# Square-root isotherm for dissociative disulfide adsorption

Dimethyl disulfide, CH₃S–SCH₃, adsorbs on a clean copper film by splitting into two methylthiolates, CH₃S, each on its own site. If the adsorption is reversible and the two thiolates are independent afterwards, the coverage $\theta$ at vapour pressure $p$ obeys

$$\frac{\theta}{1-\theta}=\sqrt{K\,\frac{p}{p^\circ}} .$$

Here $K$ is a dimensionless equilibrium constant and $p^\circ$ the standard pressure. The derivation counts the arrangements of thiolates on the film, and then finds the pressure range over which the film fills.

## Premises and conventions

1. The film is a model surface with $M$ equivalent sites that form a connected lattice. A site is empty or holds one thiolate. The coverage $\theta$ is the mean fraction of sites that hold a thiolate.
2. The film starts clean. Thiolates arrive and leave in pairs, as $\mathrm{CH_3SSCH_3(g)}+2\,{*}\rightleftharpoons 2\,\mathrm{CH_3S}{*}$, where $*$ is an empty site. No other reaction adds or removes them.
3. Thiolates hop to neighbouring empty sites. Together with the arrivals and departures on neighbouring pairs of sites, the hops connect all arrangements that have an even number of thiolates.
4. Thiolates do not interact, apart from the rule of one per site. Each has the same partition function $q(T)$, taken relative to an empty site.
5. The vapour is an ideal gas and a large reservoir at fixed temperature $T$ and pressure $p$. Its chemical potential per disulfide molecule is
$$\mu=\mu^\circ(T)+k_BT\ln\frac{p}{p^\circ}.$$
6. Film and vapour are in equilibrium. The energies in $q$ and $\mu$ are measured from a common zero.

## Step 1: the weight of one arrangement

Take an arrangement with $N$ thiolates on specified sites. By premise 4 its partition function is the product $q^N$. By premise 2 its thiolates came from $N/2$ disulfide molecules, so exchange with the reservoir contributes the factor $e^{(N/2)\mu/k_BT}$. The statistical weight of the arrangement is therefore

$$q^N e^{N\mu/2k_BT}=x^N,\qquad x\equiv q\,e^{\mu/2k_BT}.$$

The half in the exponent is the origin of the square root: one thiolate carries half the chemical potential of a disulfide.

## Step 2: the sum over arrangements

There are $\binom{M}{N}$ ways to place $N$ thiolates on $M$ sites. By premise 2, $N$ is even. The grand partition function is

$$\Xi_M=\sum_{N\ \mathrm{even}}\binom{M}{N}x^N .$$

The binomial theorem gives $(1+x)^M$ for the sum over all $N$, and $(1-x)^M$ for the same sum with the sign of each odd term reversed. When the two are added, the odd terms cancel and the even terms double. Hence

$$\Xi_M=\tfrac12\left[(1+x)^M+(1-x)^M\right].$$

## Step 3: the mean coverage

Since $x\,\mathrm d(x^N)/\mathrm dx=Nx^N$, the mean number of thiolates is $x\,\mathrm d\ln\Xi_M/\mathrm dx$. Division by $M$ gives the coverage of a film with $M$ sites:

$$\theta_M=\frac{x}{M}\frac{\mathrm d\ln\Xi_M}{\mathrm dx}
=x\,\frac{(1+x)^{M-1}-(1-x)^{M-1}}{(1+x)^M+(1-x)^M}.$$

Divide numerator and denominator by $(1+x)^M$ and set $r=(1-x)/(1+x)$:

$$\theta_M=\frac{x}{1+x}\;\frac{1-r^{M-1}}{1+r^{M}} .$$

At any nonzero pressure $x>0$, so $|r|<1$. For a fixed pressure and a growing film, $r^{M-1}$ and $r^M$ tend to zero. The coverage tends to

$$\theta=\frac{x}{1+x},\qquad\text{so}\qquad \frac{\theta}{1-\theta}=x .$$

The restriction to even $N$ thus drops out of the coverage of a large film.

The order of the limits matters. If the pressure goes to zero at fixed $M$, the first two terms of the sum are $\Xi_M=1+\tfrac12M(M-1)x^2+\dots$, which gives $\theta_M\to(M-1)x^2$. This is proportional to $x^2$, where the large film has a coverage proportional to $x$. For $0<x<1$ one has $r^M=e^{-2M\,\mathrm{artanh}\,x}\le e^{-2Mx}$, so the large-film result at low coverage requires $Mx\gg1$. Since $M\theta=Mx/(1+x)$, this means that the film holds many thiolates.

## Step 4: the pressure

Square the definition of $x$ and insert the chemical potential of the vapour:

$$x^2=q^2e^{\mu/k_BT}=q^2e^{\mu^\circ/k_BT}\,\frac{p}{p^\circ}=K\,\frac{p}{p^\circ},\qquad K\equiv q^2e^{\mu^\circ/k_BT}.$$

Both factors of $K$ depend on temperature and not on pressure or coverage. With the positive root, step 3 becomes

$$\boxed{\;\frac{\theta}{1-\theta}=\sqrt{K\,\frac{p}{p^\circ}}\;},\qquad
\theta=\frac{\sqrt{Kp/p^\circ}}{1+\sqrt{Kp/p^\circ}} .$$

**Concentration form.** The number density of an ideal gas is $c=p/k_BT$. With $K_c=Kk_BT/p^\circ$, which has the dimension of a volume, the isotherm reads $\theta/(1-\theta)=(K_cc)^{1/2}$. At fixed temperature, a ratio of concentrations equals the ratio of pressures.

**Free-energy form.** Define the standard free energy of adsorption per disulfide molecule by $K=e^{-\Delta G^\circ/k_BT}$. The definition of $K$ then gives

$$\Delta G^\circ=-2k_BT\ln q-\mu^\circ .$$

To identify the standard state of the film, solve $x=\theta/(1-\theta)$ for the chemical potential per thiolate:

$$\frac{\mu}{2}=k_BT\ln\frac{\theta}{1-\theta}-k_BT\ln q .$$

At $\theta=1/2$ the first term vanishes. So $\Delta G^\circ$ is the difference between two thiolates on a half-covered film and one disulfide molecule in the vapour at $p^\circ$.

## Step 5: the same law from a balance of rates

Let a disulfide molecule land on a specified empty pair of neighbouring sites at the rate $k_ap$. Let two thiolates on a specified neighbouring pair recombine and leave at the rate $k_d$. Take both rate coefficients as independent of the occupation of the other sites.

Compare an arrangement A, in which the pair is empty, with the arrangement B that differs from it by two thiolates on that pair. By step 1 their probabilities have the ratio $P(B)/P(A)=x^2$. Detailed balance requires $k_ap\,P(A)=k_d\,P(B)$, so

$$\frac{k_ap}{k_d}=x^2=K\frac{p}{p^\circ},\qquad \frac{k_a}{k_d}=\frac{K}{p^\circ}.$$

The total rates follow from the probability that a given pair is empty. With that pair empty, the other $M-2$ sites still hold an even number of thiolates, so

$$P_{00}=\frac{\Xi_{M-2}}{\Xi_M}\;\longrightarrow\;\frac{1}{(1+x)^2}=(1-\theta)^2\qquad(M\to\infty).$$

The probability that both sites are filled is $P_{11}=x^2P_{00}\to\theta^2$. Equal total rates of adsorption and desorption then read

$$k_ap\,(1-\theta)^2=k_d\,\theta^2 .$$

The root of this equation is the boxed isotherm. Both squares come from the independence of the two sites, which the counting has supplied.

## Step 6: what happens if the pair stays together

Splitting the S–S bond does not by itself produce the square root. To see this, replace premise 3: divide the film into separate cells of two sites each, and let both thiolates of a molecule stay in the cell where it landed. Keep the same $q$ for each thiolate.

A cell is then a film with $M=2$. Its partition function is $\Xi_2=1+x^2$, and step 3 gives

$$\theta_2=\frac{x}{2}\,\frac{2x}{1+x^2}=\frac{x^2}{1+x^2},\qquad
\frac{\theta_2}{1-\theta_2}=x^2=K\frac{p}{p^\circ}.$$

This is linear in pressure, although each molecule has split and fills two sites. The square root therefore requires that the thiolates can separate and mix with those of other molecules.

The form is that of molecular Langmuir adsorption. There an intact molecule occupies one site with a partition function $q_m$ and carries the full chemical potential. Each site contributes a factor $1+y$ to the partition function, with $y=q_me^{\mu/k_BT}=K_mp/p^\circ$ and $K_m=q_me^{\mu^\circ/k_BT}$. The fraction of occupied sites is $y/(1+y)$, so $\theta/(1-\theta)=K_mp/p^\circ$.

## Step 7: the pressure range between two coverages

Write the two laws together as

$$\frac{\theta}{1-\theta}=\left(K\frac{p}{p^\circ}\right)^{1/n},$$

with $n=2$ for independent thiolates and $n=1$ for thiolates kept in pairs. Intact molecules also have $n=1$, with $K_m$ in place of $K$. Solve for the pressure:

$$p=\frac{p^\circ}{K}\left(\frac{\theta}{1-\theta}\right)^{n}.$$

At a fixed temperature, $K$ cancels from the ratio of the pressures that give the coverages $\theta_1$ and $\theta_2$:

$$\frac{p_2}{p_1}=\left[\frac{\theta_2\,(1-\theta_1)}{\theta_1\,(1-\theta_2)}\right]^{n}.$$

For $\theta_1=1/10$ and $\theta_2=9/10$ the bracket is $9\times9=9^2$. The required increase in pressure is

- $9^2$, or a factor of 81, for molecular Langmuir adsorption;
- $9^4$, or a factor of 6561, for independent thiolates.

The second factor is the square of the first, whatever the value of the equilibrium constant.

The local slope shows the same broadening. Take the logarithm of the pressure and differentiate:

$$\ln p=\ln\frac{p^\circ}{K}+n\ln\frac{\theta}{1-\theta},\qquad
\frac{\mathrm d\ln p}{\mathrm d\theta}=\frac{n}{\theta(1-\theta)},\qquad
\frac{\mathrm d\theta}{\mathrm d\ln p}=\frac{\theta(1-\theta)}{n}.$$

The slope is greatest at $\theta=1/2$. It is $1/4$ for $n=1$ and $1/8$ for $n=2$.

Two equilibrium readings at one temperature determine the exponent:

$$\frac1n=\frac{\ln[\theta_2/(1-\theta_2)]-\ln[\theta_1/(1-\theta_1)]}{\ln p_2-\ln p_1}.$$

A value of $1/2$ agrees with independent thiolates. A value of 1 does not distinguish intact molecules from split molecules whose thiolates stay in pairs, since both obey the linear law.

## Numerical illustration: dimethyl disulfide on a model copper film

Take a film at 400 K, a standard pressure of 100000 Pa and an assumed standard free energy of adsorption $\Delta G^\circ$ of −0.6 eV per disulfide molecule. The pressures below belong to this model, because they rest on the assumed free energy.

The equilibrium constant is $K=e^{-\Delta G^\circ/k_BT}$ = 3.63 × 10⁷. Half coverage requires $Kp/p^\circ=1$, hence $p_{1/2}=p^\circ/K$ = 0.00276 Pa. The corresponding number density of the vapour, $p_{1/2}/k_BT$, is 4.99 × 10¹¹ cm⁻³.

The other pressures follow from $p=p_{1/2}[\theta/(1-\theta)]^n$. The last column uses the same $K$ for the film of two-site cells in step 6.

| Coverage $\theta$ | Pressure, independent thiolates (Pa) | Pressure, thiolates kept in pairs (Pa) |
|---|---|---|
| 1/10 | 3.40 × 10⁻⁵ | 3.06 × 10⁻⁴ |
| 1/2 | 0.00276 | 0.00276 |
| 9/10 | 0.223 | 0.0248 |

From the first row to the last, the pressure rises by a factor of 6561 for independent thiolates and by 81 for pairs. If the film of independent thiolates starts at $\theta=1/10$ and the pressure is raised by the smaller factor, $\theta/(1-\theta)$ grows from $1/9$ to 1. The film is then half covered, whereas the film of pairs has reached $9/10$.

Independent thiolates and thiolates kept in pairs are compared in the plot of coverage against pressure, both at 400 K and with the same $\Delta G^\circ$ of −0.6 eV. The two curves cross at half coverage, and the one for independent thiolates rises more gradually, so it takes a wider pressure range to pass from $\theta=1/10$ to $\theta=9/10$.

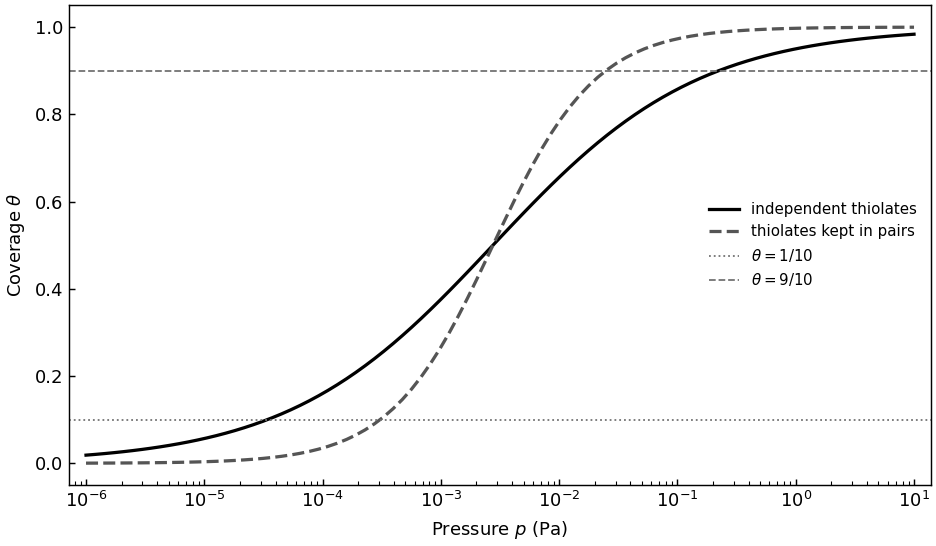

Below half coverage the order of the two models follows from $x<1$: then $x/(1+x)>x^2/(1+x^2)$, and independent thiolates give the higher coverage. At a pressure of 1.0 × 10⁻⁵ Pa the model gives $\theta$ = 0.0568 for independent thiolates and 0.00361 for pairs.

The large-film limit can be tested on a patch of 100 sites. At $\theta=1/10$ one has $r=1-2\theta=4/5$, and the finite patch falls short of the large-film coverage by the relative amount

$$1-\frac{\theta_M}{\theta}=\frac{r^{M-1}+r^M}{1+r^M},$$

which is 4.6 × 10⁻¹⁰. For this patch, the tenfold-to-ninetenths comparison can therefore use the large-film law at its lower end with that relative error in coverage.